# Second-order diffraction efficiency from the gap-averaged dose

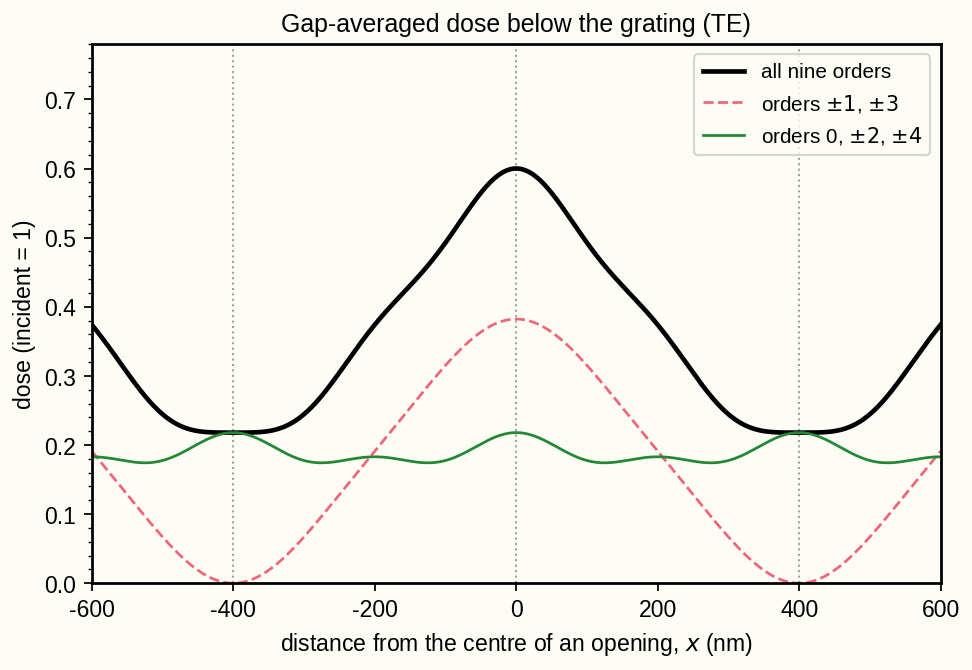

**Figure 1.** Dose below a grating of period 1600 nm with 640 nm openings, calculated for collimated 365 nm light at normal incidence, polarized along the lines (TE). The dose is averaged over a very long range of gaps, in air and without reflections; order amplitudes follow the thin-mask approximation. The black curve is the sum of the dashed (odd orders) and green (even orders) contributions. Dotted lines mark the centre of an opening and the points a quarter period away.

The averaged dose profile contains the efficiency of a single diffracted beam, a quantity otherwise measured with a photodiode in the far field. After averaging, only orders $+m$ and $-m$ still interfere, and each pair adds $4I_m\cos^2(2\pi mx/p)$ to the dose, where $I_m$ is the intensity of one order relative to the incident light and $p$ is the period. Three points on the black curve (Fig. 1) then isolate $m=2$. The mean of the doses at $x=0$ and $x=400$ nm contains the odd pairs at half strength and pairs 2 and 4 at full strength. At $x=200$ nm the odd pairs again stand at half strength and pair 4 at full strength, but pair 2 is dark. The black curve therefore passes below that mean by exactly $4I_2$.

The shortfall read from the curve is about 0.035, so $I_2\approx0.009$. A photodiode collects power rather than intensity, which brings in the obliquity factor $\cos\theta_2=0.89$ for a beam at 27.1°. It should thus record about 0.8% of the incident power in each second-order beam. The same reading tests the mask model: a coupled-wave solution for 80–100 nm of chromium on quartz, with rough optical constants, puts 55–75% more power into this order, and the shortfall would grow by the same factor. For a dose recorded inside resist, $I_2$ must first be corrected for transmission through the surface.